\section*{Non-collinear LSDA by local spin rotation}

\subsection*{Statement}

The local spin-density approximation (LSDA) extends to a magnetisation of varying direction when the spin-density matrix is diagonalised at each point. The resulting exchange-correlation field is collinear with the magnetisation at that point, and the dependence of the diagonalising rotation on the density adds no term to the potential.

\paragraph{Conventions.} Hartree atomic units are used, with lengths in bohr and energies in hartree. The Pauli matrices refer to one fixed, global frame and obey
\begin{equation}\label{pauli}
\sigma_j\sigma_k=\delta_{jk}+i\sum_l\epsilon_{jkl}\sigma_l,\qquad \operatorname{tr}\sigma_j=0 .
\end{equation}
A scalar added to a matrix stands for that multiple of the unit matrix. For a determinant of orthonormal two-component spinors $\psi_p(\mathbf r)$, the spin-density matrix has the elements $n_{\alpha\beta}=\sum_p\psi_{p\alpha}\psi_{p\beta}^*$, with $\alpha,\beta=\uparrow,\downarrow$. It is Hermitian and can be written as
\begin{equation}\label{nmat}
\hat n=\tfrac12(n+\mathbf m\cdot\boldsymbol\sigma)
=\frac12\begin{pmatrix}n+m_z&m_x-im_y\\ m_x+im_y&n-m_z\end{pmatrix}.
\end{equation}
Here $n=\operatorname{tr}\hat n$ is the electron density. The vector $\mathbf m=\operatorname{tr}(\boldsymbol\sigma\hat n)=\sum_p\psi_p^\dagger\boldsymbol\sigma\psi_p$, called the magnetisation, is twice the spin density. The potential matrix $\hat V=v+\mathbf b\cdot\boldsymbol\sigma$ of an energy functional $E$ is defined by
\begin{equation}\label{def}
\delta E=\int\operatorname{tr}(\hat V\,\delta\hat n)\,d^3r=\int(v\,\delta n+\mathbf b\cdot\delta\mathbf m)\,d^3r ,
\end{equation}
where the second form follows from \eqref{pauli}. Thus $V_{\alpha\beta}=\delta E/\delta n_{\beta\alpha}$, and the field $\mathbf b$ has the dimension of an energy.

\paragraph{Premises.} The result holds under the following four premises.

(P1) The electrons are non-relativistic and move in an external potential $\hat V_{\rm ext}=v_{\rm ext}+\mathbf b_{\rm ext}\cdot\boldsymbol\sigma$, without spin-orbit coupling or coupling to orbital currents. The Kohn-Sham spinors make the energy
\begin{equation}\label{energy}
E=\frac12\sum_p\int|\nabla\psi_p|^2d^3r+\int\operatorname{tr}(\hat V_{\rm ext}\hat n)\,d^3r+E_{\rm H}[n]+E_{xc}[\hat n]
\end{equation}
stationary under the constraint of orthonormality; $E_{\rm H}$ is the Hartree energy.

(P2) The exchange-correlation energy is local: $E_{xc}=\int F(\hat n(\mathbf r))\,d^3r$, where $F$ is the exchange-correlation energy per volume of a homogeneous electron gas with the constant matrix $\hat n$. For a gas polarised along $z$ we write $F=f(n_\uparrow,n_\downarrow)$.

(P3) The gas has no preferred spin axis: $F(Q\hat nQ^\dagger)=F(\hat n)$ for every $Q$ in SU(2). This expresses that the kinetic energy and the Coulomb repulsion commute with a common rotation of all spins.

(P4) The function $f$ is continuously differentiable for $n_\uparrow,n_\downarrow\ge0$, with one-sided derivatives on the boundary. Variations keep $\hat n$ positive semidefinite and may be taken under the integral sign.

\paragraph{Theorem.} Where $\mathbf m\ne0$, let $\mathbf e=\mathbf m/|\mathbf m|=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$ and
\begin{equation}\label{U}
U(\theta,\phi)=\begin{pmatrix}\cos\frac\theta2&-e^{-i\phi}\sin\frac\theta2\\ e^{i\phi}\sin\frac\theta2&\cos\frac\theta2\end{pmatrix}.
\end{equation}

(a) The matrix $U$ diagonalises $\hat n$, and the energy depends on the eigenvalues alone:
\begin{equation}\label{parta}
U^\dagger\hat nU=\begin{pmatrix}n_+&0\\0&n_-\end{pmatrix},\qquad
n_\pm=\frac{n\pm|\mathbf m|}2,\qquad E_{xc}=\int f(n_+,n_-)\,d^3r .
\end{equation}

(b) With $v_\pm=\partial f(n_+,n_-)/\partial n_\pm$, the potential matrix is
\begin{equation}\label{partb}
\hat V_{xc}=U\begin{pmatrix}v_+&0\\0&v_-\end{pmatrix}U^\dagger
=\frac{v_++v_-}2+\frac{v_+-v_-}2\,\mathbf e\cdot\boldsymbol\sigma .
\end{equation}
The variation of $U$ contributes no further term.

(c) With the abbreviations $\bar v=(v_++v_-)/2$ and $b=(v_+-v_-)/2$, the exchange-correlation field obeys
\begin{equation}\label{partc}
\mathbf b_{xc}=b\,\mathbf e,\qquad \mathbf m\times\mathbf b_{xc}=0 .
\end{equation}
Where $\mathbf m=0$ the field is zero, and $\hat V_{xc}$ is a continuous function of $\hat n$ there.

\subsection*{Proof}

\paragraph{Step 1: eigenvalues.} Equation \eqref{pauli} gives $(\mathbf e\cdot\boldsymbol\sigma)^2=1$ and $\operatorname{tr}(\mathbf e\cdot\boldsymbol\sigma)=0$, so $\mathbf e\cdot\boldsymbol\sigma$ has the eigenvalues $+1$ and $-1$. By \eqref{nmat} the eigenvalues of $\hat n$ are then $n_\pm=(n\pm|\mathbf m|)/2$. For any two-component vector $w$,
\begin{equation}
w^\dagger\hat nw=\sum_p|w^\dagger\psi_p|^2\ge0 .
\end{equation}
Hence $n_-\ge0$, or $|\mathbf m|\le n$, and the pair $(n_+,n_-)$ lies in the domain of $f$.

\paragraph{Step 2: the rotation.} The columns $u_+$ and $u_-$ of \eqref{U} are orthonormal and $\det U=1$, so $U$ belongs to SU(2). The half-angle formulas give
\begin{equation}\label{proj}
u_+u_+^\dagger=\frac12\begin{pmatrix}1+\cos\theta&e^{-i\phi}\sin\theta\\ e^{i\phi}\sin\theta&1-\cos\theta\end{pmatrix}
=\frac{1+\mathbf e\cdot\boldsymbol\sigma}2,\qquad
u_-u_-^\dagger=\frac{1-\mathbf e\cdot\boldsymbol\sigma}2 ,
\end{equation}
where the second relation follows from $u_+u_+^\dagger+u_-u_-^\dagger=1$. For any two numbers $w_\pm$, therefore,
\begin{equation}\label{back}
U\operatorname{diag}(w_+,w_-)\,U^\dagger=\frac{w_++w_-}2+\frac{w_+-w_-}2\,\mathbf e\cdot\boldsymbol\sigma .
\end{equation}
For $w_\pm=n_\pm$ the right side is $\hat n$, which proves the first relation in \eqref{parta}. Comparison with \eqref{nmat} expresses the rotation through the matrix elements:
\begin{equation}\label{angles}
|\mathbf m|=\sqrt{(n_{\uparrow\uparrow}-n_{\downarrow\downarrow})^2+4|n_{\uparrow\downarrow}|^2},\quad
\cos\theta=\frac{n_{\uparrow\uparrow}-n_{\downarrow\downarrow}}{|\mathbf m|},\quad
\phi=\arg n_{\downarrow\uparrow}.
\end{equation}
Phase factors attached to $u_\pm$ cancel in \eqref{proj}, so neither $\hat n$ nor \eqref{back} depends on the phase convention of \eqref{U}.

\paragraph{Step 3: the energy.} By (P2) each point contributes through its own matrix, so (P3) can be applied with a different $Q$ at each point. The choice $Q=U^\dagger(\mathbf r)$ gives
\begin{equation}\label{F}
F(\hat n)=F(U^\dagger\hat nU)=f(n_+,n_-).
\end{equation}
Where $\mathbf m=0$ the matrix is already diagonal, and \eqref{F} holds with $n_\pm=n/2$. This completes part (a). The choice $Q=i\sigma_y$ exchanges the entries of a diagonal matrix, so $f$ is symmetric:
\begin{equation}\label{symm}
f(n_\uparrow,n_\downarrow)=f(n_\downarrow,n_\uparrow).
\end{equation}

\paragraph{Step 4: the variation, including that of $U$.} Let $\mathbf m\ne0$ and $0<\theta<\pi$, so that the angles are differentiable functions of $\hat n$. A variation $\delta\hat n$ changes both $D=U^\dagger\hat nU$ and $U$. Define $K=U^\dagger\delta U$. Varying $U^\dagger U=1$ gives $\delta U^\dagger U=-K$, and differentiating \eqref{U} gives
\begin{equation}\label{K}
K=\begin{pmatrix}i\sin^2\frac\theta2\,\delta\phi&-\frac12e^{-i\phi}(\delta\theta-i\sin\theta\,\delta\phi)\\
\frac12e^{i\phi}(\delta\theta+i\sin\theta\,\delta\phi)&-i\sin^2\frac\theta2\,\delta\phi\end{pmatrix}.
\end{equation}
The product rule, with $\hat nU=UD$ and $U^\dagger\hat n=DU^\dagger$, yields
\begin{equation}\label{dD}
\delta D=U^\dagger\delta\hat n\,U+\delta U^\dagger UD+DU^\dagger\delta U=U^\dagger\delta\hat n\,U+[D,K].
\end{equation}
The whole effect of $\delta U$ is the commutator. Its elements are $[D,K]_{\mu\nu}=(n_\mu-n_\nu)K_{\mu\nu}$ for $\mu,\nu=\pm$, and they vanish on the diagonal. The diagonal of \eqref{dD} therefore reads
\begin{equation}
\delta n_\pm=u_\pm^\dagger\,\delta\hat n\,u_\pm .
\end{equation}
Put $W=\operatorname{diag}(v_+,v_-)$. By (P4), $\delta F=v_+\delta n_++v_-\delta n_-=\operatorname{tr}(W\delta D)$. Inserting \eqref{dD} and using the cyclic property of the trace gives
\begin{equation}\label{dF}
\delta F=\operatorname{tr}(UWU^\dagger\,\delta\hat n)+\operatorname{tr}([W,D]\,K).
\end{equation}
The last term is zero because the diagonal matrices $W$ and $D$ commute. Comparison with \eqref{def} gives $\hat V_{xc}=UWU^\dagger$, and \eqref{back} with $w_\pm=v_\pm$ turns this into \eqref{partb}.

The off-diagonal part of \eqref{dD} determines $\delta U$. Introduce the unit vectors $\mathbf e_\theta=\partial\mathbf e/\partial\theta$ and $\mathbf e_\phi=(-\sin\phi,\cos\phi,0)$, both perpendicular to $\mathbf e$. Multiplication of the columns of \eqref{U} gives $u_+^\dagger\boldsymbol\sigma u_-=e^{-i\phi}(\mathbf e_\theta-i\mathbf e_\phi)$. Since $D$ stays diagonal,
\begin{equation}
0=\tfrac12e^{-i\phi}(\mathbf e_\theta-i\mathbf e_\phi)\cdot\delta\mathbf m+|\mathbf m|K_{+-}.
\end{equation}
With \eqref{K} this becomes
\begin{equation}
|\mathbf m|\,\delta\theta=\mathbf e_\theta\cdot\delta\mathbf m,\qquad
|\mathbf m|\sin\theta\,\delta\phi=\mathbf e_\phi\cdot\delta\mathbf m .
\end{equation}
The transverse part of $\delta\mathbf m$ thus turns the local frame and leaves the eigenvalues unchanged to first order.

\paragraph{Step 5: the polar axis.} At $\theta=0$ and $\theta=\pi$ the angle $\phi$ is undefined, but the eigenvalues remain differentiable. Varying $|\mathbf m|^2=\mathbf m\cdot\mathbf m$ gives $\delta|\mathbf m|=\mathbf e\cdot\delta\mathbf m$ for every $\mathbf m\ne0$. Hence
\begin{equation}\label{chain}
\delta n_\pm=\tfrac12(\delta n\pm\mathbf e\cdot\delta\mathbf m),\qquad
\delta F=\bar v\,\delta n+b\,\mathbf e\cdot\delta\mathbf m .
\end{equation}
By \eqref{def} this is \eqref{partb} again, now for all directions, and part (b) is proved. The coefficient of $\delta\mathbf m$ is $\mathbf b_{xc}=b\,\mathbf e$, a scalar multiple of $\mathbf m$, which proves \eqref{partc}.

\paragraph{Step 6: zeros of the magnetisation.} At $\mathbf m=0$ the direction $\mathbf e$ is undefined and $n_+=n_-$. The symmetry \eqref{symm} then implies $v_+=v_-$, so $b=0$. A variation from such a point gives $\delta n_\pm=(\delta n\pm|\delta\mathbf m|)/2$ and, to first order,
\begin{equation}
\delta F=\bar v\,\delta n+b\,|\delta\mathbf m|=\bar v\,\delta n .
\end{equation}
The term that is not linear in $\delta\mathbf m$ drops out, so $F$ is differentiable there and $\mathbf b_{xc}=0$. At neighbouring values of $\hat n$ the magnitude $|\mathbf b_{xc}|=|v_+-v_-|/2$ tends to zero with $|\mathbf m|$, because $v_\pm$ are continuous. This completes part (c).

\subsection*{Consequences}

\paragraph{Kohn-Sham equations.} A variation of the spinors gives $\delta\hat n=\sum_p(\delta\psi_p\psi_p^\dagger+\psi_p\delta\psi_p^\dagger)$, so that
\begin{equation}
\operatorname{tr}(\hat V\delta\hat n)=\sum_p(\delta\psi_p^\dagger\hat V\psi_p+\psi_p^\dagger\hat V\delta\psi_p).
\end{equation}
Orthonormality is imposed on \eqref{energy} by a Hermitian matrix of Lagrange multipliers. A unitary mixing of the occupied spinors diagonalises this matrix and leaves $\hat n$ and the kinetic energy unchanged. After an integration by parts in the kinetic term, the coefficient of $\delta\psi_p^\dagger$ gives
\begin{equation}\label{KS}
\left[-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm H}+\bar v+(\mathbf b_{\rm ext}+b\,\mathbf e)\cdot\boldsymbol\sigma\right]\psi_p=\varepsilon_p\psi_p ,
\end{equation}
with $v_{\rm H}=\delta E_{\rm H}/\delta n$. The spinors stay in the global frame, so no gradient of $U$ appears. Exchange and correlation couple their two components through the element $(V_{xc})_{\uparrow\downarrow}=b\,e^{-i\phi}\sin\theta$.

\paragraph{No local torque.} From \eqref{pauli} and \eqref{partc},
\begin{equation}
[\hat V_{xc},\hat n]=i(\mathbf b_{xc}\times\mathbf m)\cdot\boldsymbol\sigma=0 .
\end{equation}
Define the Kohn-Sham current of the component $m_j$ as $\mathbf J_j=\sum_p\operatorname{Im}(\psi_p^\dagger\sigma_j\nabla\psi_p)$. Multiply \eqref{KS} from the left by $\psi_p^\dagger\sigma_j$, take the imaginary part and sum over $p$. The scalar potentials and $\varepsilon_p$ give real terms and drop out. The kinetic term gives $-\frac12\nabla\cdot\mathbf J_j$, and the field term gives a cross product by \eqref{pauli}. Therefore
\begin{equation}
\nabla\cdot\mathbf J_j=2\left[(\mathbf b_{\rm ext}+\mathbf b_{xc})\times\mathbf m\right]_j=2(\mathbf b_{\rm ext}\times\mathbf m)_j .
\end{equation}
For a self-consistent solution without an external field, each of the three currents is free of divergence.

\paragraph{Collinear limit.} Let $\mathbf m$ lie along the $z$ axis. For $m_z>0$ one has $\mathbf e\cdot\boldsymbol\sigma=\sigma_z$ and $n_+=n_{\uparrow\uparrow}$. For $m_z<0$ one has $\mathbf e\cdot\boldsymbol\sigma=-\sigma_z$ and $n_+=n_{\downarrow\downarrow}$. By \eqref{symm}, equation \eqref{partb} reduces in both cases to $\operatorname{diag}(\partial f/\partial n_\uparrow,\partial f/\partial n_\downarrow)$, the potential of the collinear LSDA.

\paragraph{Second order.} Suppose in addition that $f$ has continuous second derivatives $f_{\mu\nu}=\partial^2f/\partial n_\mu\partial n_\nu$ at the densities considered. Differentiating $b\,\mathbf e$ at fixed $n$, with $\partial e_j/\partial m_k=(\delta_{jk}-e_je_k)/|\mathbf m|$, gives
\begin{equation}\label{kernel}
\frac{\partial(b_{xc})_j}{\partial m_k}=\frac{f_{++}-2f_{+-}+f_{--}}4\,e_je_k+\frac b{|\mathbf m|}(\delta_{jk}-e_je_k).
\end{equation}
The turning of the frame, which is absent from the first derivative of the energy, produces the second term of \eqref{kernel}. A transverse increment of $\mathbf m$ of size $\eta$ accordingly changes $F$ by $b\eta^2/(2|\mathbf m|)$ to leading order. Expanding $v_\pm$ about $n_\pm=n/2$, where $f_{++}=f_{--}$, gives for small $|\mathbf m|$
\begin{equation}\label{kappa}
\mathbf b_{xc}=\kappa\,\mathbf m+o(|\mathbf m|),\qquad \kappa=\tfrac12(f_{++}-f_{+-}).
\end{equation}

\paragraph{Exchange.} Dirac's exchange energy of the homogeneous gas, summed over the two spin species, is
\begin{equation}\label{fx}
f_x=-\frac34\left(\frac6\pi\right)^{1/3}\left(n_+^{4/3}+n_-^{4/3}\right).
\end{equation}
It satisfies (P4). With the local polarisation $\zeta=|\mathbf m|/n$, its derivatives are
\begin{equation}\label{vx}
v_\pm=-\left(\frac{6n_\pm}\pi\right)^{1/3}=-\left(\frac{3n}\pi\right)^{1/3}(1\pm\zeta)^{1/3},\qquad
\kappa=-\frac1{3n}\left(\frac{3n}\pi\right)^{1/3}.
\end{equation}
For $\zeta>0$ one has $v_+<v_-$ and $b<0$. The exchange field is thus antiparallel to $\mathbf m$, and a spin along $\mathbf e$ feels the lower potential.

\subsection*{Illustration: equilateral H$_3$ with spins at 120 degrees}

\paragraph{Model.} Three protons lie in the $xy$ plane at $\mathbf R_k=(d/\sqrt3)\,\mathbf a_k$, where $\mathbf a_k=(\cos\gamma_k,\sin\gamma_k,0)$ and $\gamma_k=2\pi(k-1)/3$. From here on $j,k,l$ label atoms. The side length is assumed to be $d=3$ bohr, and $f=f_x$ is assumed. The state is an assumed, fixed determinant of the three spinors $g_k\chi_k$, with
\begin{equation}
g_k=\frac{e^{-|\mathbf r-\mathbf R_k|}}{\sqrt\pi},\qquad
\chi_k=\frac1{\sqrt2}\begin{pmatrix}e^{i\gamma_k}\\ e^{-i\gamma_k}\end{pmatrix}.
\end{equation}
All numbers below belong to this model. Direct multiplication gives
\begin{equation}\label{chi}
\chi_l^\dagger\chi_k=\cos(\gamma_k-\gamma_l),\qquad
\operatorname{Re}(\chi_l^\dagger\boldsymbol\sigma\chi_k)=\big(\cos(\gamma_k+\gamma_l),-\sin(\gamma_k+\gamma_l),0\big).
\end{equation}
Both $3\gamma_k$ and $\gamma_1+\gamma_2+\gamma_3$ are multiples of $2\pi$. The vector in \eqref{chi} is therefore $\mathbf a_k$ for $l=k$, so each atomic spin points radially outward. For $l\ne k$ it is $\mathbf a_j$, where $j$ is the third atom.

\paragraph{Density matrix.} In prolate spheroidal coordinates $\xi,\lambda$ the overlap of two different orbitals is
\begin{equation}
s=\frac{d^3}4\int_1^\infty\! d\xi\int_{-1}^1\! d\lambda\,(\xi^2-\lambda^2)e^{-d\xi}=e^{-d}\left(1+d+\frac{d^2}3\right)=0.3485.
\end{equation}
The overlap matrix $S$ of the spinors has the diagonal elements $1$ and the off-diagonal elements $-s/2$. Its eigenvalues $1-s$ and $1+s/2$ (twice) are positive. The spinors $\psi_p=\sum_kg_k\chi_k(S^{-1/2})_{kp}$ are orthonormal and give
\begin{equation}\label{ndet}
\hat n=\sum_{k,l}(S^{-1})_{kl}\,g_kg_l\,\chi_k\chi_l^\dagger .
\end{equation}
Let $S^{-1}$ have the diagonal elements $A$ and the off-diagonal elements $B$. The condition $SS^{-1}=1$ requires $A-sB=1$ and $B=s(A+B)/2$, whence
\begin{equation}
A=\frac{2-s}{(2+s)(1-s)}=1.079,\qquad B=\frac s{(2+s)(1-s)}=0.2278.
\end{equation}
The traces of \eqref{ndet} follow from \eqref{chi}; the imaginary parts cancel between the terms $kl$ and $lk$. With $(j,k,l)$ running over the cyclic permutations of $(1,2,3)$,
\begin{equation}\label{nm}
n=\sum_j\left(Ag_j^2-Bg_kg_l\right),\qquad
\mathbf m=\sum_j\left(Ag_j^2+2Bg_kg_l\right)\mathbf a_j .
\end{equation}
Thus $m_z=0$, and $\theta=\pi/2$ wherever $\mathbf m\ne0$. The diagonal elements of $\hat n$ are equal, and the whole magnetisation resides in the off-diagonal elements.

\paragraph{Potential along a side.} The point $\mathbf R_1+t(\mathbf R_2-\mathbf R_1)$, with $0\le t\le1$, lies at the distances $td$, $(1-t)d$ and $d\sqrt{1-t+t^2}$ from the three protons. Equations \eqref{nm} and \eqref{vx} give the following values in atomic units, to which the centre of the triangle is added.

\begin{center}
\begin{tabular}{lccccc}
\hline
Point & $n$ & $\zeta$ & $\phi$ (degrees) & $\bar v$ & $b$\\
\hline
$t=0$ & 0.3379 & 0.994 & 0 & -0.4938 & -0.3694\\
$t=1/4$ & 0.0756 & 0.914 & -0.3 & -0.3504 & -0.1666\\
$t=0.45$ & 0.0316 & 0.443 & 23.1 & -0.3040 & -0.0478\\
$t=1/2$ & 0.0301 & 0.345 & 60.0 & -0.3021 & -0.0361\\
centre & 0.0255 & 0 & undefined & -0.2897 & 0\\
\hline
\end{tabular}
\end{center}

At the centre all three orbitals equal $g=e^{-d/\sqrt3}/\sqrt\pi$, so $n=n_c=3(A-B)g^2$, and $\mathbf m=0$ because $\sum_j\mathbf a_j=0$. Nearby, $g_k=g(1+\mathbf r\cdot\mathbf a_k)$ to first order. With $\sum_j(\mathbf r\cdot\mathbf a_j)\mathbf a_j=\frac32(x,y,0)$, equations \eqref{nm}, \eqref{kappa} and \eqref{vx} give, to this order,
\begin{equation}
\mathbf m=n_c\,(x,y,0),\qquad \mathbf b_{xc}=\tfrac13\bar v\,(x,y,0)=-0.0966\,(x,y,0).
\end{equation}
The direction $\mathbf e$ makes a full turn around the centre and has no limit there, while the field passes continuously through zero, as Step 6 requires.

How strongly does exchange split the two local spin directions while $\mathbf e$ turns by 120 degrees from one proton to the next? The figure shows the eigenvalues $v_\pm$ of $\hat V_{xc}$ and their mean $\bar v$ along a side for $d=3$ bohr, with their common value at the centre of the triangle marked for comparison. The splitting $v_--v_+=2|b|$ falls from 0.739 hartree at the protons to 0.072 hartree at the midpoint but does not close, so a spin along $\mathbf e$ feels the lower potential on the whole side.

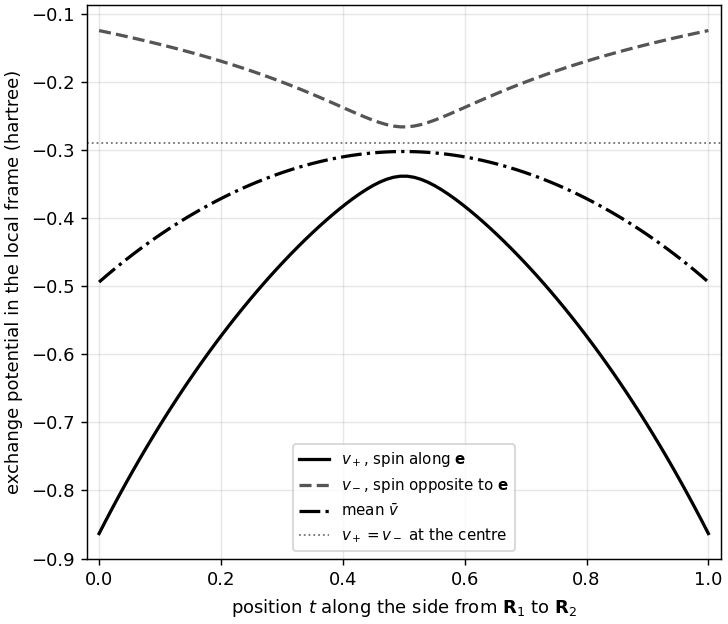

\paragraph{The matrices at one point.} At $t=0.45$ the density matrix is
\begin{equation}
\hat n=\begin{pmatrix}0.01581&0.00644-0.00275\,i\\ 0.00644+0.00275\,i&0.01581\end{pmatrix},
\end{equation}
with the eigenvalues $n_+=0.02281$ and $n_-=0.00881$. The potentials in the local frame are $v_+=-0.3518$ and $v_-=-0.2562$ hartree. Rotating back by \eqref{partb} gives, in hartree,
\begin{equation}
\hat V_{xc}=\begin{pmatrix}-0.30404&-0.04396+0.01879\,i\\ -0.04396-0.01879\,i&-0.30404\end{pmatrix},
\end{equation}
so that $\mathbf b_{xc}=(-0.04396,\,-0.01879,\,0)$ hartree.

The same field can be obtained from the energy without \eqref{partb}. Add $\pm\eta\sigma_x/2$ or $\pm\eta\sigma_y/2$ to $\hat n$, with $\eta=0.00001$, diagonalise each perturbed matrix anew, so that $U$ changes with it, and evaluate \eqref{fx} on the new eigenvalues. The central difference quotients are $\partial F/\partial m_x=-0.04396$ and $\partial F/\partial m_y=-0.01879$ hartree. They reproduce the components of $b\,\mathbf e$, a field of magnitude 0.04781 hartree directed opposite to the local magnetisation.